# Output conductance of an IGBT in current saturation

In current saturation the channel of an insulated-gate bipolar transistor (IGBT) delivers a fixed electron current, yet the collector current still rises with voltage. The rise comes from the internal pnp transistor: a higher voltage widens the space-charge layer, shortens the neutral base and raises the current gain. The aim is the slope $g_o=dI_C/dV$ for a non-punch-through (NPT) device under short-circuit bias.

## Conventions and shared premises

The $p^+$ layer at the collector terminal acts as the emitter of the pnp transistor, the $n^-$ drift region is its base, and the p-body collects the holes. The coordinate $x$ starts at the $p^+$ junction and points towards the body. Current densities are positive along $+x$. Holes then move along $+x$ and electrons along $-x$, and both contribute positive current.

The drift region has thickness $W$. A space-charge layer of width $w$ extends into it from the body, which leaves a neutral base of length $l=W-w$. The premises are:

1. The current is one-dimensional over an area $A$, so $I_C=AJ$ and $I_{MOS}=AJ_M$. Temperature is fixed and all changes are quasi-static.
2. The gate voltage is fixed and the channel is saturated, so $J_M$ does not depend on $V$.
3. $V$ is the voltage across the space-charge layer in the drift region. The other voltage drops in the device do not change, so $dV$ is also the change of the collector-emitter voltage.
4. No carriers are generated or recombine in the space-charge layer. Electrons cross it with velocity $v_n$ and holes with velocity $v_p$, both constant.
5. A fraction $\gamma$ of the current at $x=0$ is carried by holes, and $\gamma$ is constant.
6. The neutral base is in high injection, $p=n$. Mobilities and the lifetime $\tau$ are constant, the Einstein relation holds, and $p(l)=0$.

Let $\alpha$ be the hole fraction of the current at $x=l$. The rest of the current there is the electron supply of the channel:

$$J_M=(1-\alpha)J. \tag{1}$$

The net positive charge density in the layer, divided by $q$, is

$$N=N_D+\frac{J_p}{qv_p}-\frac{J_n}{qv_n},\qquad J_p=J-J_M,\quad J_n=J_M. \tag{2}$$

Moving holes add to the donor charge and moving electrons subtract from it. The text takes $N>0$. With $J_M$ fixed, a change of current changes the hole term alone:

$$dN=\frac{dJ}{qv_p}. \tag{3}$$

### Hole current in the neutral base

With $p=n$, the two currents in a field $E$ are

$$J_p=q\mu_p pE-qD_p\frac{dp}{dx},\qquad J_n=q\mu_n pE+qD_n\frac{dp}{dx}.$$

Their sum is $J$. Solving the sum for $qpE$ gives

$$qpE=\frac{J-q(D_n-D_p)\,dp/dx}{\mu_n+\mu_p}.$$

Insertion into $J_p$, with the Einstein relation, yields

$$J_p=\delta J-qD_a\frac{dp}{dx},\qquad \delta=\frac{\mu_p}{\mu_n+\mu_p},\qquad D_a=\frac{2D_nD_p}{D_n+D_p}. \tag{4}$$

The part $\delta J$ is the same at every $x$. The diffusive part shrinks along the base through recombination. Continuity, $dJ_p/dx=-qp/\tau$, then gives

$$\frac{d^2p}{dx^2}=\frac{p}{L^2},\qquad L=\sqrt{D_a\tau}. \tag{5}$$

In low injection the hole current is minority diffusion, $J_p=-qD_p\,dp/dx$. The same formulas then apply with $\delta=0$, with $D_p$ in place of $D_a$ and with the minority-carrier lifetime.

## The result

At fixed $I_{MOS}$,

$$g_o=\frac{I_C}{1-\alpha}\,\frac{d\alpha}{dV},\qquad \alpha=\delta+(\gamma-\delta)\,\mathrm{sech}\frac lL. \tag{6}$$

The derivative in (6) is a total derivative, because the hole charge in the layer changes with the current. Written per area, $g=g_o/A$, the result is

$$\frac1g=\frac1{g_N}+\frac{w^2}{2\varepsilon v_p},\qquad g_N=\frac{J}{1-\alpha}\,\frac{(\alpha-\delta)\tanh(l/L)}{L}\,\frac{\varepsilon}{qNw}. \tag{7}$$

Here $g_N$ is the conductance with $N$ held constant. The second term of $1/g$ is the space-charge resistance of the added holes. For $\delta=0$ the gain reduces to $\alpha=\gamma\,\mathrm{sech}(l/L)$, and the derivative at constant $N$ becomes

$$\left(\frac{\partial\alpha}{\partial V}\right)_N=\frac{\alpha\tanh(l/L)}{L}\,\frac{\varepsilon}{qNw}.$$

## Derivation 1: solve the profiles, then differentiate

This route finds closed expressions for the gain and the layer width and differentiates them with the chain rule.

**Step 1: the carrier profile.** The hole current at $x=0$ is $\gamma J$. By (4), the diffusive part there is $(\gamma-\delta)J$. The solution of (5) with this inflow and with $p(l)=0$ is

$$p(x)=\frac{(\gamma-\delta)JL}{qD_a}\,\frac{\sinh[(l-x)/L]}{\cosh(l/L)}.$$

Its slope is

$$\frac{dp}{dx}=-\frac{(\gamma-\delta)J}{qD_a}\,\frac{\cosh[(l-x)/L]}{\cosh(l/L)}.$$

At $x=0$ the ratio of the two cosines hyperbolic is 1, as the inflow requires. At $x=l$ it is $\mathrm{sech}(l/L)$.

**Step 2: the gain.** The hole current at the edge of the layer follows from (4):

$$\alpha J=J_p(l)=\delta J+(\gamma-\delta)J\,\mathrm{sech}\frac lL.$$

Division by $J$ gives the gain in (6). Since $dl=-dw$,

$$\frac{d\alpha}{dw}=\frac{\gamma-\delta}{L}\,\mathrm{sech}\frac lL\tanh\frac lL=\frac{(\alpha-\delta)\tanh(l/L)}{L}\equiv s. \tag{8}$$

The positive sign states that a wider layer raises the gain.

**Step 3: the layer width.** Let $y$ be the distance from the body junction into the drift region. The field vanishes at $y=w$. The body is taken as doped so heavily that the voltage across its own depleted part can be left out. Gauss's law gives the field magnitude $qN(w-y)/\varepsilon$, and integration gives

$$V=\int_0^w\frac{qN}{\varepsilon}(w-y)\,dy=\frac{qNw^2}{2\varepsilon},\qquad w=\sqrt{\frac{2\varepsilon V}{qN}}. \tag{9}$$

The width depends on both $V$ and $N$:

$$\left(\frac{\partial w}{\partial V}\right)_N=\frac{\varepsilon}{qNw},\qquad \left(\frac{\partial w}{\partial N}\right)_V=-\frac{w}{2N}.$$

**Step 4: the current.** Differentiating (1) at constant $J_M$ gives $0=(1-\alpha)\,dJ-J\,d\alpha$. Hence

$$g=\frac{dJ}{dV}=\frac{J}{1-\alpha}\frac{d\alpha}{dV}.$$

Multiplication by $A$ gives the first formula in (6).

**Step 5: close the loop.** The chain rule with (3) and (8) gives

$$\frac{d\alpha}{dV}=s\left[\frac{\varepsilon}{qNw}-\frac{w}{2N}\,\frac{g}{qv_p}\right].$$

Multiply by $J/(1-\alpha)$. The first term becomes $g_N$. The second becomes

$$-\frac{J}{1-\alpha}\,\frac{sw}{2qNv_p}\,g=-g_N\,\frac{w^2}{2\varepsilon v_p}\,g.$$

Therefore

$$g=g_N-g_N\frac{w^2}{2\varepsilon v_p}\,g
\quad\Longrightarrow\quad
g=\frac{g_N}{1+g_Nw^2/(2\varepsilon v_p)}.$$

The reciprocal is (7). The feedback is negative: added holes raise $N$, and a larger $N$ makes the layer narrower at a given voltage.

## Derivation 2: follow carriers and move the edge

This route uses neither the carrier profile nor the square-root law for $w$. It follows single carriers to the edge, counts the electrons that are lost, and adds up the voltage needed for a small motion of the edge.

**Step 1: survival of a carrier.** Equation (5) with a given inflow at $x=0$ and $p(l)=0$ also describes independent walkers. They start at a reflecting plane $x=0$, diffuse with coefficient $D_a$, die at the rate $1/\tau$ and are absorbed at $x=l$. Let $T(l)$ be the probability that a walker reaches $l$ alive.

For a walker at $x$, let $u(x)$ be the probability of reaching $l$ alive. Averaging over a short time $dt$ gives

$$u=\left(1-\frac{dt}{\tau}\right)\left(u+D_a\frac{d^2u}{dx^2}\,dt\right).$$

To first order in $dt$ this means $d^2u/dx^2=u/L^2$. The reflecting plane requires $u'(0)=0$, and $u(l)=1$. Let $h(x)$ be any nonzero solution with $h'(0)=0$. Then $u(x)=h(x)/h(l)$.

**Step 2: lengthen the base by a slice.** A walker that reaches $l+\Delta$ must first reach $l$. From there it has to survive the additional slice. The two probabilities multiply, because the later motion does not depend on the earlier path:

$$T(l+\Delta)=T(l)\,\frac{h(l)}{h(l+\Delta)}=T(l)\,[1-R(l)\Delta+O(\Delta^2)],\qquad R=\frac{h'}{h}.$$

Hence $dT/dl=-RT$. The quotient $R$ obeys

$$\frac{dR}{dl}=\frac{h''}{h}-\left(\frac{h'}{h}\right)^2=\frac1{L^2}-R^2,\qquad R(0)=0.$$

The solution is $R=\tanh(l/L)/L$, since its derivative is $\mathrm{sech}^2(l/L)/L^2$. With $dl=-dw$,

$$dT=RT\,dw. \tag{10}$$

Integration of $dT/dl=-RT$ from $T(0)=1$ gives $T=\mathrm{sech}(l/L)$.

**Step 3: count the lost electrons.** The channel supplies $J_M$ to the neutral base. These electrons have two fates. A current $(1-\gamma)J$ leaves into the $p^+$ layer. The rest recombines in the base. Of the diffusive inflow $(\gamma-\delta)J$, the fraction $1-T$ recombines, so

$$J_M=(1-\gamma)J+(\gamma-\delta)J(1-T)=J\,[1-\delta-(\gamma-\delta)T]. \tag{11}$$

At constant $J_M$ a change of $T$ requires

$$\frac{J_M}{J}\,dJ=(\gamma-\delta)J\,dT.$$

With (10) this becomes

$$dJ=\frac{J^2}{J_M}(\gamma-\delta)TR\,dw. \tag{12}$$

A shorter base destroys a smaller share of the inflow, so the same electron supply sustains a larger total current.

**Step 4: the voltage for the motion.** Two changes add voltage. First, the edge advances by $dw$ and uncovers the charge $qN\,dw$ per area. This raises the field by $qN\,dw/\varepsilon$ over the distance $w$. Second, the added holes raise the density by $dN$ throughout the layer. At distance $y$ from the body they raise the field by $q\,dN\,(w-y)/\varepsilon$, which integrates to $q\,dN\,w^2/(2\varepsilon)$. With (3),

$$dV=\frac{qNw}{\varepsilon}\,dw+\frac{w^2}{2\varepsilon v_p}\,dJ. \tag{13}$$

**Step 5: divide.** Dividing (13) by $dJ$ and using (12) gives

$$\frac1g=\frac{qNw}{\varepsilon}\,\frac{J_M}{J^2(\gamma-\delta)TR}+\frac{w^2}{2\varepsilon v_p}.$$

Comparison of (1) with (11) shows $\alpha-\delta=(\gamma-\delta)T$. With $J_M=(1-\alpha)J$ and $R=\tanh(l/L)/L$, the first term is $1/g_N$. This is again (7).

## What each route assumes

Both routes use the six premises, the heavily doped body and the charge balance (2).

**Derivation 1** also uses a uniform $L$, which gives the hyperbolic profile, and a uniform $N$ in the layer, which gives (9). It needs the whole carrier profile and the whole potential in closed form before it differentiates.

**Derivation 2** uses independent walkers: the death rate of one walker does not depend on the density of the others. A uniform $L$ enters when the equation for $R$ is solved. If the lifetime varies with $x$, the law $dT/dl=-RT$ remains, and $1/L^2$ in the equation for $R$ takes its value at the edge. In (13), the first term needs the charge density at the moving edge, not its value elsewhere in the layer. This makes the second route suited to a doping step.

## A model device at short-circuit bias

The example is a model NPT device with a nominal rating of 1200 V, biased at 600 V. The parameters in the table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| drift-region thickness $W$ | 200 µm |
| donor density $N_D$ | 6 × 10¹³ cm⁻³ |
| relative permittivity | 11.7 |
| diffusion length $L$ | 130 µm |
| ambipolar diffusion coefficient $D_a$ | 18 cm²/s |
| mobility share $\delta$ | 0.25 |
| hole fraction $\gamma$ at the $p^+$ junction | 0.5 |
| electron velocity $v_n$ | 10⁷ cm/s |
| hole velocity $v_p$ | 8 × 10⁶ cm/s |
| channel current density $J_M$ | 150 A/cm² |
| area $A$ | 0.5 cm² |

**Check the geometry.** Without current, $N=N_D$. At the nominal rating, (9) gives a layer of 161 µm. This is less than $W$, so the field ends inside the drift region.

**Find the operating point.** The current depends on $w$ through $\alpha$, and $N$ depends on the current. It is convenient to start from $w$: compute $\alpha$ from (6), $J$ from (1), $N$ from (2) and $V$ from (9). As $w$ grows, $\alpha$, $J$ and $N$ grow. In this model $N$ is positive even in the limit $w\to0$, so $V$ rises steadily with $w$ and each voltage has one solution. The results are:

| $V$ (V) | $w$ (µm) | $N$ (cm⁻³) | $\alpha$ | $J$ (A/cm²) | $g$ (mS/cm²) |
|---|---|---|---|---|---|
| 400 | 95.3 | 5.69 × 10¹³ | 0.436 | 266 | 41.5 |
| 600 | 111 | 6.26 × 10¹³ | 0.451 | 273 | 32.2 |
| 800 | 124 | 6.72 × 10¹³ | 0.463 | 279 | 26.2 |

**Check high injection.** At 600 V the profile of Derivation 1 gives $p(0)=$ 1.83 × 10¹⁷ cm⁻³, which exceeds $N_D$ by more than a factor of 100. Near the edge $p$ falls to zero. Since $d^2p/dx^2\ge0$, the profile lies above its tangent at $x=l$. It can therefore fall below $N_D$ no farther from the edge than

$$d=\frac{qD_aN_D}{(\alpha-\delta)J},$$

which is 31.4 nm here, compared with a neutral base of 88.7 µm.

**Evaluate the two resistances.** At 600 V the base-width term is $1/g_N=$ 23.6 Ω cm². The space-charge term is $w^2/(2\varepsilon v_p)=$ 7.47 Ω cm². Their sum gives $g=$ 32.2 mS/cm². Holding $N$ constant would overstate the conductance of the model by 31.7 percent.

How much do the added holes lower the conductance at other voltages? The plot shows $g$ and $g_N$ against $V$, each evaluated at the operating point for that voltage, with $J_M=$ 150 A/cm² and the other parameters of the table held fixed. Both conductances fall as the voltage rises, and $g$ stays below $g_N$ throughout, though the difference between them shrinks.

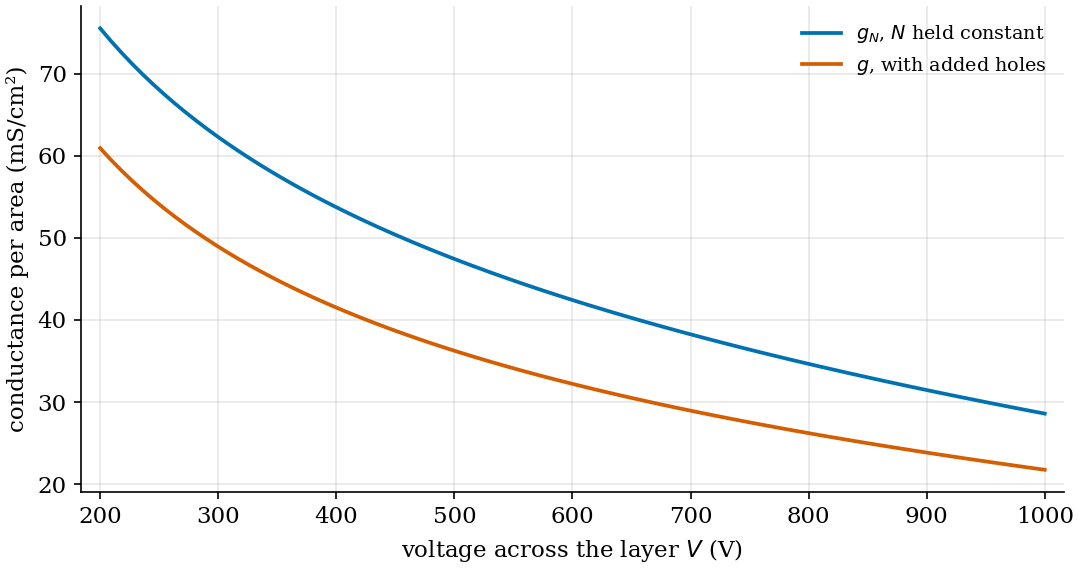

For the whole area, $I_C=$ 137 A and $g_o=$ 16.1 mS. The output resistance is 62.1 Ω.

**Keep the drift share in the gain.** The part $\delta$ of the gain does not respond to the base width. If $\alpha$ replaced $\alpha-\delta$ in $g_N$ at this operating point, $g_N$ would be too large by the factor $\alpha/(\alpha-\delta)=$ 2.24.

**Extrapolate with care.** A straight line with the slope at 600 V predicts $J=$ 280 A/cm² at 800 V. The solved value in the table is lower, as the slope falls between the two voltages.

## Where the gain responds most strongly

By (8), the response of the gain to the layer width is

$$\frac{d\alpha}{dw}=\frac{\gamma-\delta}{L}\,\mathrm{sech}\frac lL\tanh\frac lL.$$

Let $t=l/L$. The derivative of $\mathrm{sech}\,t\tanh t$ is $\mathrm{sech}\,t\,(1-2\tanh^2t)$. It vanishes at $\tanh^2t=1/2$, or $\sinh t=1$. The product there is $1/2$. For $\gamma>\delta$ the largest response is therefore

$$\left(\frac{d\alpha}{dw}\right)_{\max}=\frac{\gamma-\delta}{2L}\qquad\text{at}\qquad l=L\,\mathrm{arsinh}\,1.$$

For the model this length is 115 µm. The neutral base at 600 V is already shorter, so a further widening of the layer lowers $d\alpha/dw$. The response of the gain to width falls while the gain itself still rises.

## When the field reaches a buffer

Suppose the edge of the layer arrives at a more heavily doped n-buffer with donor density $N_B$. Keep $\gamma$, $\delta$ and $L$ unchanged, and keep the carrier velocities of premise 4 in the part of the buffer that the layer enters. The charge density at the edge, divided by $q$, jumps from $N$ to

$$N_e=N+N_B-N_D.$$

In (13), the term for the motion of the edge takes $N_e$ in place of $N$. The hole term is unchanged, because the added holes still fill the whole layer. The conductance just inside the buffer is therefore

$$\frac1g=\frac{N_e}{N}\,\frac1{g_N}+\frac{w^2}{2\varepsilon v_p}. \tag{14}$$

Here $g_N$ and $N$ are the values just before the step. The width and the current are continuous at the crossing, while the slope jumps. As $N_B$ grows without bound, $g$ tends to zero.

To isolate this effect, let the material beyond the edge at 600 V have an assumed donor density $N_B=$ 10¹⁵ cm⁻³, with all other quantities of the model unchanged. Equation (14) then gives $g=$ 2.60 mS/cm², which is 8.07 percent of the value before the step. The edge now has to uncover more charge for each step forward, so a given voltage shortens the neutral base by less.

## Calculation sequence

For a device that meets the premises, the conductance follows in five steps:

1. Choose $w$ and set $l=W-w$.
2. Compute $\alpha$ from (6) and $J=J_M/(1-\alpha)$.
3. Compute $N$ from (2) and $V$ from (9). Adjust $w$ until $V$ equals the bias.
4. Compute $g_N$ from (7) and add the space-charge resistance $w^2/(2\varepsilon v_p)$ to $1/g_N$.
5. Take the reciprocal and multiply by $A$ to obtain $g_o$.

For low injection, set $\delta=0$ and use the minority-carrier diffusion length in steps 2 and 4. For an edge just inside a buffer, use (14) in step 4.